Drift and void growth in a bamboo line whose top cap interface carries the atoms

What you will derive

A metal line has width w and height H, and a dielectric cap covers its top face. You will find the mean drift speed v of its atoms under an electric current, and then the time in which a void at the blocked end reaches a given length.

Premises and conventions

1. The line has a bamboo structure: every grain boundary crosses the line, and none runs along it. Transport through the grains, along the sidewalls and along the bottom is set to zero. Atoms move along the line in a layer of thickness δ under the cap. This layer is the top part of the height H.

2. The metal has n atoms per unit volume, in the layer as well as below it, and n stays constant in time.

3. Atoms in the layer hop independently between sites a distance a apart along the line. Successive hops are uncorrelated. Without a force, each atom hops forward at rate Γ and backward at rate Γ.

4. The temperature T and the current density j are uniform and steady. The metal has resistivity ρ, so the electric field has magnitude E = ρj.

5. The elementary charge e is positive, and j is a magnitude. The effective charge number of a layer atom is −Z with Z > 0. The force therefore points against the field, along the electron flow from cathode to anode, and has magnitude F = ZeE = Zeρj. Speeds in this direction are positive.

6. No stress gradient acts on the atoms. The anode end takes up the arriving atoms without building one up.

Step 1. From hopping rate to diffusion coefficient

Start without a force. In a short time dt an atom at x moves to x + a with probability Γdt, and to x − a with the same probability. The mean of x² thus grows at the rate

d⟨x²⟩/dt = Γ⟨(x + a)² + (x − a)² − 2x²⟩ = 2Γa².

One-dimensional diffusion is defined by d⟨x²⟩/dt = 2Dᵢ, where Dᵢ is the diffusion coefficient of the interface layer. Hence

Dᵢ = Γa².

Pause and predict: a force F now pushes every atom forward. Which of the two hopping rates rises, and by what factor?

Step 2. From force to drift speed in the layer

Let the saddle point lie midway between two sites, and let the force be constant over one hop. On the way to the saddle the force does work Fa/2 on a forward hop and −Fa/2 on a backward hop. The forward barrier falls by Fa/2 and the backward barrier rises by the same amount. With thermally activated rates and an unchanged prefactor,

Γ₊ = Γ exp(+Fa/2kT),
Γ₋ = Γ exp(−Fa/2kT).

The forward rate is the one that rises. The mean speed u of a layer atom is the hop length times the net rate:

u = a(Γ₊ − Γ₋) = 2aΓ sinh(Fa/2kT).

Write y = Fa/2kT. Since sinh y = y + y³/6 + …, the leading term for y ≪ 1 is

u = 2aΓ · Fa/2kT = Γa²F/kT = DᵢF/kT.

The first relative correction is y²/6, which the illustration below evaluates. Inserting the force gives

u = (Dᵢ/kT) Zeρj.

Pause and predict: u belongs to atoms in the layer, while all other atoms stand still. What fraction of u remains when you average over the whole cross-section?

Step 3. From the layer to the whole line

The layer has cross-section δw. The number of atoms that pass a fixed plane across the line per unit time is

Ṅ = nδwu.

The mean drift speed v is defined as the speed that would give the same Ṅ if all atoms in the cross-section wH moved together:

Ṅ = nwHv.

Equating the two expressions cancels n and w:

v = (δ/H) u.

The fraction is δ/H. With u from Step 2,

v = (δ/H)(Dᵢ/kT) Zeρj.

Pause and predict: you double the width and keep j fixed. Does v change?

Doubling w doubles the number of atoms carried by the layer, and it also doubles the number of atoms over which the motion is averaged. So v is independent of w, provided that δ, Dᵢ, Z, ρ, T and j do not change with w. Doubling H leaves the layer as it was and doubles the number of atoms in the average, so v is halved.

Step 4. From drift speed to void length

The lifetime needs four further premises:

(a) A barrier at the cathode end lets no metal atoms in.
(b) The void starts there with zero length at time zero and spans the full cross-section, with a flat face.
(c) Atoms on this face reach the layer fast enough to keep the face flat and the layer supplied.
(d) A conducting liner carries the current past the void, so that j in the remaining metal stays steady.

Choose a fixed plane at distance X from the barrier, beyond the void. If the void has length L, the metal between the barrier and the plane contains

N = nwH(X − L)

atoms. None enter at the barrier, and Ṅ leave per unit time through the plane.

Pause and predict: which speed does this balance give for the void face?

Atom conservation requires dN/dt = −Ṅ, so

−nwH dL/dt = −nwHv, and therefore dL/dt = v.

The void face moves at the mean drift speed. Because v is constant, L = vt.

Step 5. The lifetime

Let the line fail when the void reaches a critical length Lc. The void-growth lifetime is then

t = Lc/v = Lc H kT / (δ Dᵢ Z e ρ j).

At fixed Lc, T, δ, Z and ρ this gives the scaling

t ∝ H/(Dᵢ j).

If two lines are compared at different temperatures, the full formula applies: the factor kT stays, and each parameter takes its value at the temperature concerned.

Pause and predict: suppose the total current J = jwH is fixed in place of j. Is the lifetime still independent of width?

Substitute j = J/(wH):

t = Lc w H² kT / (δ Dᵢ Z e ρ J).

At fixed total current the lifetime grows in proportion to w and to H². The width enters here through the current density, while the drift speed at given j remains independent of it.

Numerical illustration: a model Cu line with a SiCN cap

The line is at 300 °C, which is T = 573.15 K, and has height H = 100 nm. Take a width w = 50 nm, a current density j = 10¹⁰ A/m² and a critical void length Lc = 100 nm.

The transport parameters are assumed, so the speed and lifetime below belong to this model:

layer thickness δ = 0.5 nm (assumed)
interface diffusion coefficient Dᵢ = 10⁻¹⁴ m²/s (assumed)
effective charge number Z = 1 (assumed)
resistivity ρ = 4 × 10⁻⁸ Ω m (assumed)
hop length a = 0.25 nm (assumed)

Field and thermal energy. The field is E = ρj = 400 V/m, and kT = 49.4 meV.

Check of the linear step. These values give y = Fa/2kT = 1.0 × 10⁻⁶. The leading relative correction to the linear drift law is y²/6 = 1.7 × 10⁻¹³, so the condition y ≪ 1 is met.

Speed in the layer. The layer atoms drift at

u = (Dᵢ/kT) Zeρj = 292 nm per hour.

Pause and predict: use δ/H to estimate the speed of the void face before you read on.

Mean drift speed. The ratio δ/H is 0.00500, hence

v = (δ/H) u = 1.46 nm per hour.

Lifetime. The void reaches its critical length after

t = Lc/v = 68.6 hours.

Check by volume. The critical void has volume wHLc = 5.00 × 10⁵ nm³. The layer removes metal at the rate δwu = 7290 nm³ per hour. Their quotient is again 68.6 hours, and w cancels in it.

The lifetime stays level as the line widens at fixed current density j, but rises in proportion to w at fixed total current J. The plot shows t against w for j = 10¹⁰ A/m² and for J = 5.0 × 10⁻⁵ A, with H = 100 nm, Lc = 100 nm, the temperature and the transport parameters held fixed. The curves meet at w = 50 nm, where this J gives the same j.

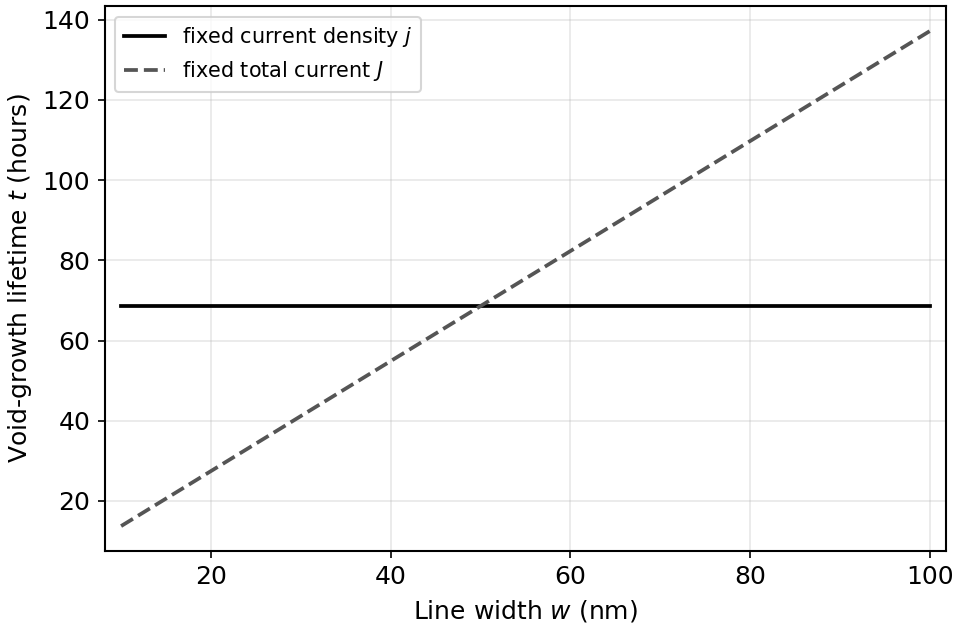

Last prediction: keep j and all other parameters, and double the height. The layer removes the same volume per hour, but the critical void is twice as large. The model lifetime becomes 137 hours, as t ∝ H/(Dᵢ j) requires.